# Fluctuations in the size of a hard-sphere collision cascade

An atom of energy $E$ moves among atoms of the same mass that are at rest. The model rests on these premises:

- The atoms are hard spheres whose centres are a distance $D$ apart at contact. Collisions are elastic, and no energy goes into binding or to electrons.
- Each collision involves one moving atom and one atom at rest. The impact point is uniformly distributed over a disk of radius $D$, independently for every collision.
- An atom with energy at or above a threshold $E_c$ collides again. An atom below $E_c$ stops and makes no further collision.

$N$ is the number of stopped atoms, the initial one included. Energies are measured in units of the threshold, $\varepsilon=E/E_c$. The mean of $N$ is $m(\varepsilon)$ and its variance is $V(\varepsilon)$. Angle brackets denote averages over all cascades with the same initial energy.

## Problem 1: How does one collision divide the energy?

Show that the fraction $x$ of the energy given to the struck atom is uniformly distributed between 0 and 1.

**Predict first.** A head-on hit transfers everything and a grazing hit transfers nothing. Which function of the impact parameter $b$ joins these two ends?

### Solution

The force between smooth spheres acts along the line of centres. In an elastic collision of equal masses, the velocity components along this line are exchanged, and the perpendicular components stay as they were. If the incoming velocity makes an angle $\psi$ with the line of centres, the struck atom receives

$$
x=\cos^2\psi,\qquad \sin\psi=\frac bD,
\qquad\text{so}\qquad x=1-\frac{b^2}{D^2}.
$$

The probability that the impact parameter is smaller than $b$ is a ratio of areas, $b^2/D^2$. Hence $b^2/D^2$ is uniform on $[0,1]$, and so is $x$. The incoming atom keeps the fraction $1-x$, which is uniform too. The two fractions are tied together by their sum, 1.

## Problem 2: Are the mean and the variance finite?

A stopped atom may carry an arbitrarily small energy, so energy conservation sets no upper limit on $N$. Show that $\langle N^2\rangle$ is nevertheless finite.

**Predict first.** The sum of the energies is conserved in a collision. What happens, on average, to the sum of their squares?

### Solution

One collision changes the sum of squares from $\varepsilon^2$ to an average of

$$
\varepsilon^2\int_0^1\left[x^2+(1-x)^2\right]dx=\frac23\,\varepsilon^2 .
$$

Call the initial atom generation 0, and let a collision of an atom in generation $k$ produce two atoms of generation $k+1$. Stopped atoms have no descendants. The average sum of squared energies in generation $k$ is therefore at most $(2/3)^k\varepsilon^2$.

Let $Z_k$ be the number of atoms in generation $k$ that collide. Each has a scaled energy of at least 1, which gives two bounds:

- $Z_k$ is at most the sum of squared energies, so $\langle Z_k\rangle\le(2/3)^k\varepsilon^2$.
- $Z_k$ is at most the total energy, so $Z_k\le\varepsilon$.

Together they give $\langle Z_k^2\rangle\le\varepsilon\langle Z_k\rangle\le(2/3)^k\varepsilon^3$. Every collision raises the number of atoms in the cascade by one, so $N=1+\sum_k Z_k$. Minkowski's inequality then yields

$$
\sqrt{\Big\langle\Big(\sum_k Z_k\Big)^2\Big\rangle}
\le\sum_{k=0}^{\infty}\sqrt{\langle Z_k^2\rangle}
\le\varepsilon^{3/2}\sum_{k=0}^{\infty}\left(\frac23\right)^{k/2}<\infty .
$$

The geometric series converges. Thus $m$ and $V$ are finite, and they are bounded on every bounded range of energies. The integrals below exist.

## Problem 3: What is the mean number of stopped atoms?

Find $m(\varepsilon)$ below and above the threshold.

**Predict first.** An atom just below the threshold counts as one. How many stopped atoms result from an atom exactly at the threshold?

### Solution

For $\varepsilon<1$ the atom stops at once, so $m=1$. For $\varepsilon\ge1$ it collides, and the two resulting atoms start cascades of their own. Both fractions are uniform, so with $\eta=x\varepsilon$,

$$
m(\varepsilon)=\frac2\varepsilon\int_0^\varepsilon m(\eta)\,d\eta .
$$

The integral of a bounded function is continuous, so $m$ is continuous for $\varepsilon\ge1$. The integral can then be differentiated for $\varepsilon>1$. Multiplying by $\varepsilon$, differentiating and subtracting $m$ from both sides gives

$$
\varepsilon m'=m,\qquad\text{hence}\qquad m=A\varepsilon .
$$

At $\varepsilon=1$ the integral covers the region where $m=1$, so $m(1)=2$ and $A=2$. The result is

$$
m(\varepsilon)=\begin{cases}1,&\varepsilon<1,\\ 2\varepsilon,&\varepsilon\ge1.\end{cases}
$$

The mean jumps from 1 to 2 at the threshold, which answers the prediction.

## Problem 4: Where does the variance come from?

Derive an equation for $V(\varepsilon)$ at $\varepsilon\ge1$.

**Predict first.** Suppose both atoms leave the collision at or above the threshold. Does the expected final number depend on how they shared the energy?

### Solution

Once $x$ is fixed, the two sub-cascades are independent, and their variances add. The law of total variance says that $V$ is the average of this conditional variance plus the variance of the conditional mean. The conditional mean is $m(\eta)+m(\varepsilon-\eta)$, and its average over $\eta$ is $m(\varepsilon)$. Multiplication by $\varepsilon$ gives

$$
\varepsilon V(\varepsilon)=2\int_0^\varepsilon V(\eta)\,d\eta+G(\varepsilon),
$$

$$
G(\varepsilon)=\int_0^\varepsilon\left[m(\eta)+m(\varepsilon-\eta)-m(\varepsilon)\right]^2d\eta .
$$

Below the threshold $N=1$ with certainty, so $V=0$ there.

If both atoms are at or above the threshold, the bracket is $2\eta+2(\varepsilon-\eta)-2\varepsilon=0$. Such a split adds nothing to $G$. The source of variance is the set of collisions that leave at least one atom below the threshold.

## Problem 5: How strong is the source?

Evaluate $G$ for $1\le\varepsilon\le2$ and for $\varepsilon\ge2$.

**Predict first.** For $\varepsilon>2$, can both atoms fall below the threshold in one collision? What does your answer imply for the dependence of $G$ on energy?

### Solution

**Energies $\varepsilon\ge2$.** At most one atom can fall below the threshold. If that atom has energy $\eta<1$, the bracket is

$$
1+2(\varepsilon-\eta)-2\varepsilon=1-2\eta .
$$

Either atom can be the one below the threshold, which gives a factor of 2:

$$
G=2\int_0^1(1-2\eta)^2d\eta=\frac23 .
$$

The source is constant.

**Energies $1\le\varepsilon\le2$.** Put $a=\varepsilon-1$. The interval $0<\eta<\varepsilon$ has three parts:

| Range of $\eta$ | Atoms below threshold | Bracket |
|---|---|---|
| $0<\eta<a$ | one | $1-2\eta$ |
| $a<\eta<1$ | both | $2-2\varepsilon=-2a$ |
| $1<\eta<\varepsilon$ | one | $1-2(\varepsilon-\eta)$ |

The first and third parts contribute equally. The middle part has length $1-a$. Therefore

$$
G=2\int_0^a(1-2\eta)^2d\eta+4a^2(1-a).
$$

Since $dG/d\varepsilon=dG/da$,

$$
G'=2(1-2a)^2+8a-12a^2=2-4a^2=2-4(\varepsilon-1)^2 .
$$

At $\varepsilon=2$ the expression for $G$ equals $2/3$, so the two branches join continuously.

## Problem 6: What is the variance?

Solve the equation for $V$ and find the Fano factor, defined as the variance divided by the mean.

**Predict first.** For $\varepsilon>2$ the source $G$ is constant. Which power of $\varepsilon$ must $V$ follow there?

### Solution

Differentiating the equation of Problem 4 and subtracting $V$ from both sides gives $\varepsilon V'=V+G'$. After a further subtraction of $V$ and division by $\varepsilon^2$,

$$
\frac{d}{d\varepsilon}\left(\frac V\varepsilon\right)=\frac{G'(\varepsilon)}{\varepsilon^2}.
$$

At $\varepsilon=1$ both terms on the right of the original equation vanish, so $V(1)=0$. This is the starting value.

For $1\le\varepsilon\le2$, expand $G'=-2+8\varepsilon-4\varepsilon^2$ and integrate:

$$
\frac{V}{\varepsilon}=\int_1^\varepsilon\left(-\frac2{u^2}+\frac8u-4\right)du
=\frac2\varepsilon+8\ln\varepsilon-4\varepsilon+2 .
$$

Thus

$$
V(\varepsilon)=2+2\varepsilon-4\varepsilon^2+8\varepsilon\ln\varepsilon,\qquad 1\le\varepsilon\le2 .
$$

For $\varepsilon\ge2$ we have $G'=0$, so $V/\varepsilon$ keeps the value it reached at $\varepsilon=2$:

$$
\frac V\varepsilon=1+8\ln2-8+2=8\ln2-5 .
$$

In the original units, for $E\ge2E_c$,

$$
\boxed{\;\langle N\rangle=\frac{2E}{E_c},\qquad
\operatorname{Var}N=(8\ln2-5)\frac E{E_c},\qquad
\frac{\operatorname{Var}N}{\langle N\rangle}=4\ln2-\frac52\;}
$$

The variance coefficient is 0.5452, and the Fano factor is 0.2726.

**Check the constant.** Insert the solution into the integral equation at $\varepsilon\ge2$. With $c=8\ln2-5$, the part of the integral above $\eta=2$ gives $c(\varepsilon^2-4)$, so the source must equal

$$
c\varepsilon^2-c(\varepsilon^2-4)-2\int_1^2V\,d\eta
=4c-2\left(2c-\frac13\right)=\frac23 .
$$

This agrees with Problem 5.

**Check the range.** At $\varepsilon=1$ exactly, both atoms leave the first collision below the threshold with probability 1. Then $N=2$ and $V=0$, whereas the linear law would give $c$. The condition $E\ge2E_c$ belongs to the variance formula, while the mean formula holds from $E=E_c$ upward.

The scaled energy $\varepsilon$ runs from 1 to 4 in the plot of the Fano factor $V/m$. The factor rises from zero at the threshold, passes a maximum at $\varepsilon=$ 1.71, where $G'$ changes sign, and then falls to $4\ln2-\frac52$. From $\varepsilon=2$ onward it stays at this value.

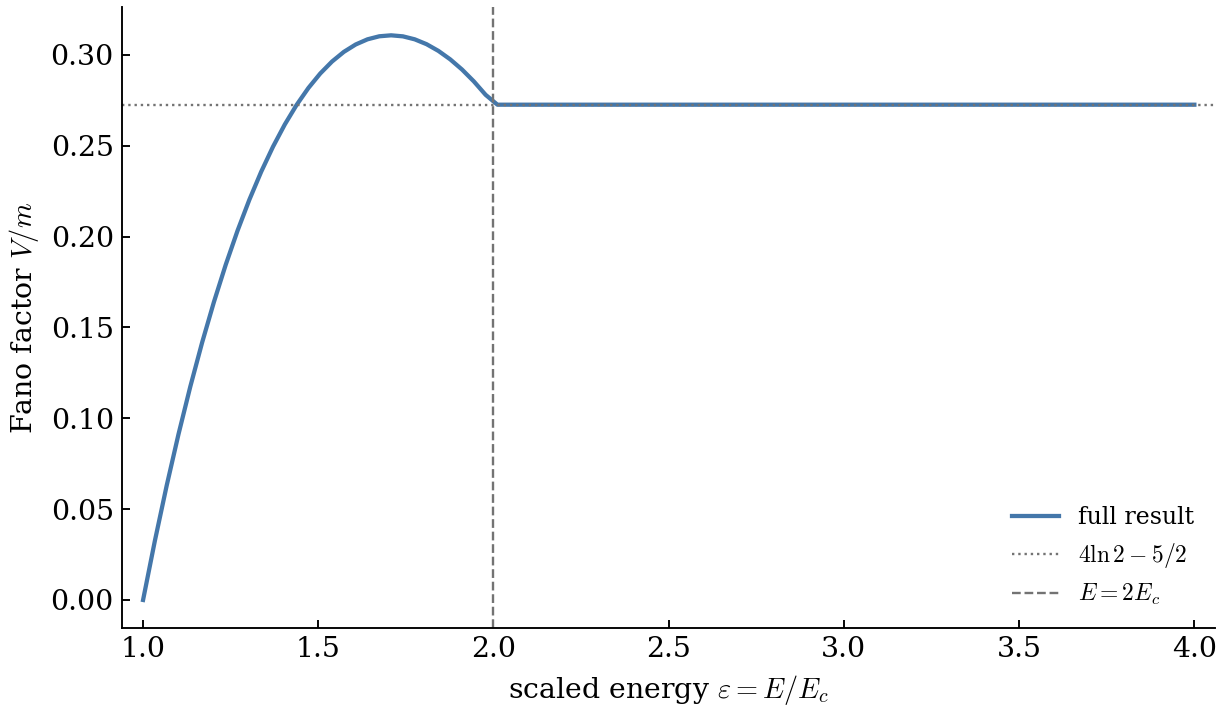

## Problem 7: How much does a recoil cascade in copper fluctuate?

Apply the model to a copper recoil of 1000 eV in copper, with all atoms given one common mass and an assumed threshold $E_c$ of 10 eV. Find the mean, the standard deviation and the relative width of $N$. Then bound the probability that $N$ differs from its mean by at least 30.

**Predict first.** A Poisson variable has a variance equal to its mean. Will the cascade have a wider or a narrower distribution than a Poisson variable of the same mean?

### Solution

The scaled energy is $\varepsilon=$ 100, which satisfies $\varepsilon\ge2$. The formulas of Problem 6 give these model values:

| Quantity | Value |
|---|---|
| Mean $\langle N\rangle$ | 200 |
| Variance | 54.5 |
| Standard deviation | 7.38 |
| Standard deviation divided by mean | 3.69 % |
| Standard deviation of a Poisson variable with this mean | 14.1 |

The cascade is narrower than the Poisson variable because its Fano factor is below 1. The ratio of the two standard deviations is the square root of the Fano factor, 0.522.

Chebyshev's inequality bounds the probability of a deviation of at least $d$ by the variance divided by $d^2$. For $d=$ 30,

$$
P\left(|N-\langle N\rangle|\ge d\right)\le\frac{\operatorname{Var}N}{d^2},
$$

and the right-hand side is 0.0606. This bound requires no assumption about the shape of the distribution.

**One last prediction.** Replace the recoil by two independent recoils of 500 eV each, and count the stopped atoms of both cascades together. Does the variance change?

It does not. Each energy is above $2E_c$, where the variance is proportional to energy, and the variances of independent cascades add. The mean is also unchanged. In this model, the mean and variance of the total count therefore depend on the summed recoil energy, however that energy is divided among independent recoils of at least $2E_c$ each.